## Problem: Ag islands along a Pt step edge

Ag atoms occupy a row of sites along a Pt step edge. Model the row as a long chain of equivalent sites, closed into a ring so that it has no ends. Each site holds at most one atom. Two atoms on adjacent sites contribute an energy $w$, with $w<0$ for attraction, and there are no other lateral interactions. The chain is in thermal equilibrium. An island is an unbroken run of occupied sites, bounded by an empty site at each end.

| Quantity | Value |
|---|---|
| temperature $T$ | 400 K |
| mean coverage of the step sites $\theta$ | 0.40 |
| pair energy $w$ (assumed) | −0.10 eV |
| site spacing $a$ (assumed) | 0.28 nm |

Find:

1. the mean island length, in atoms and in nanometres;
2. the fraction of islands that are single atoms, the fraction that have at least 8 atoms, and the share of all Ag atoms held in the latter;
3. the temperature at which the mean length is 3 atoms, with $\theta$ and $w$ unchanged.

## Solution

### Why the lengths are geometric

Let $s_i=1$ for an occupied site and $s_i=0$ for an empty one. Define $y=e^{-w/k_BT}$, and let each atom carry a factor $z>0$, whose value sets the mean coverage. The statistical weight of a configuration is then a product of factors

$$M(s,s')=z^{s'}y^{ss'},\qquad M=\begin{pmatrix}1&z\\1&zy\end{pmatrix},$$

one for each pair of neighbouring sites, with rows and columns in the order 0, 1.

All entries of $M$ are positive, so by the Perron–Frobenius theorem its largest eigenvalue $\lambda$ is simple and has a right eigenvector $v$ with positive components. In the long-chain limit, the probability that state $s$ is followed by $s'$ is

$$p(s\to s')=\frac{M(s,s')\,v(s')}{\lambda\,v(s)},$$

whatever the states before $s$. Call $q=p(1\to1)$ and $r=p(0\to0)$. An island continues after each atom with the same probability $q$, so the fraction of islands with $n$ atoms is

$$P(n)=(1-q)\,q^{n-1},\qquad L=\sum_{n\ge1}nP(n)=\frac{1}{1-q}.$$

Likewise, the mean length of the gaps is $G=1/(1-r)$.

### The mean length

From the transition probabilities,

$$qr=\frac{zy}{\lambda^2},\qquad (1-q)(1-r)=p(1\to0)\,p(0\to1)=\frac{z}{\lambda^2}.$$

Division removes $z$ and $\lambda$:

$$y=\frac{q}{1-q}\,\frac{r}{1-r}=(L-1)(G-1).$$

Islands and gaps alternate, so they are equal in number and $\theta=L/(L+G)$. Hence $G=L(1-\theta)/\theta$, and

$$y=(L-1)\left(\frac{1-\theta}{\theta}L-1\right).\tag{1}$$

Multiplying out gives $(1-\theta)L^2-L+\theta(1-y)=0$. The right side of (1) is an upward parabola in $L$ with zeros at $1$ and $\theta/(1-\theta)$. It takes the positive value $y$ once below both zeros and once above both. Since $L>1$, the larger root applies:

$$L=\frac{1+b}{2(1-\theta)},\qquad b=\sqrt{1-4\theta(1-\theta)\left(1-e^{-w/k_BT}\right)}.\tag{2}$$

### Part 1: mean length

The thermal energy is $k_BT$ = 34.47 meV, so $-w/k_BT$ = 2.901, a pure number. Then

- $y$ = 18.19
- $b$ = 4.184
- $L$ = (1 + 4.184)/(2 × 0.600) = 4.32 atoms

Each atom takes up one site of length $a$, so the mean island length is $La$ = 1.21 nm.

For comparison, $w=0$ gives $b=1$ and $L=1/(1-\theta)$ = 1.67 atoms. The attraction lengthens the mean island by a factor of 2.59.

### Part 2: distribution

The continuation probability is $q=1-1/L$ = 0.7685.

**Single atoms.** Their fraction among islands is $P(1)=1-q$ = 0.231.

**At least 8 atoms.** Such an island must continue 7 times after its first atom, so the fraction is $q^7$ = 0.158.

**Share of atoms.** Given that an island has reached 8 atoms, its mean further length is $L-1$, because the continuation probability does not depend on the length already reached. Its mean total length is therefore $8+(L-1)=7+L$. Dividing the atoms in these islands by all atoms gives

$$f=\frac{q^7(7+L)}{L},$$

so $f$ = 0.415.

### Part 3: temperature for a mean length of 3 atoms

Taking the logarithm of (1) and solving for the temperature gives

$$T=\frac{-w}{k_B\ln\left[(L-1)\left(\dfrac{1-\theta}{\theta}L-1\right)\right]}.$$

For $L=3$ the square bracket is 7. With $-w$ = 100 meV and $k_B$ = 0.08617 meV/K, the result is $T$ = 596 K.

Solving (1) for the temperature at $L=3$ amounts to finding where the curve of $L$ against $T$, plotted from (2) with $\theta$ = 0.40 and $w$ = −0.10 eV held fixed, crosses the line at 3 atoms. The mean island shortens on heating, steeply at first and then more slowly, but over the plotted range it stays longer than the 1.67 atoms found for $w=0$.

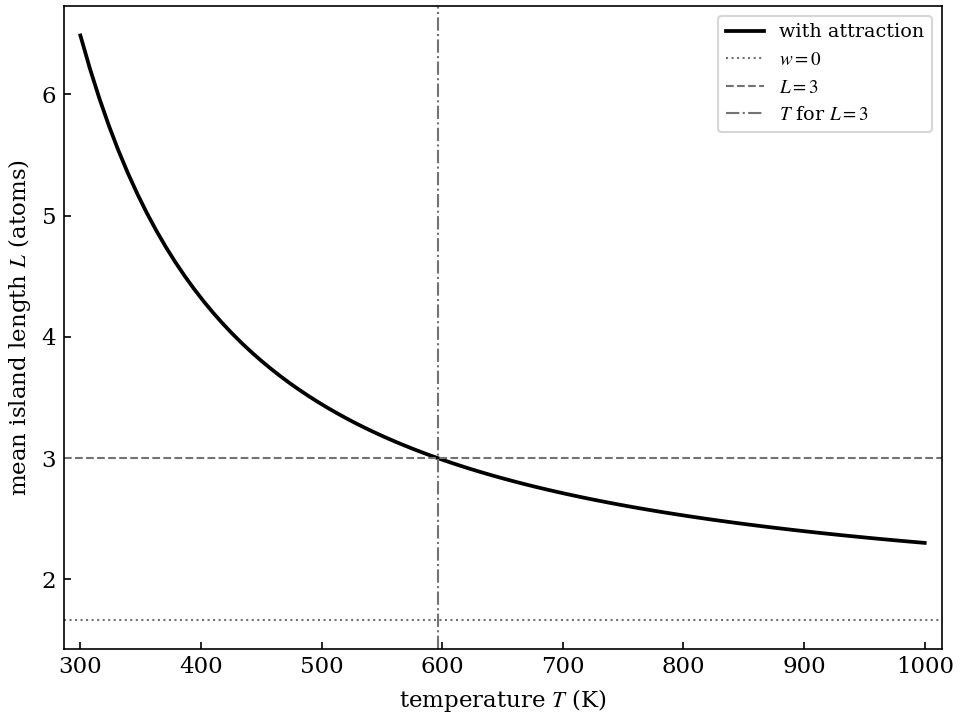

### Answers

| Quantity | Model result |
|---|---|
| mean island length | 4.32 atoms, or 1.21 nm |
| islands that are single atoms | 23.1 % |
| islands with at least 8 atoms | 15.8 % |
| Ag atoms in those islands | 41.5 % |
| temperature for $L=3$ | 596 K |

These values belong to the model chain with the assumed $w$ and $a$.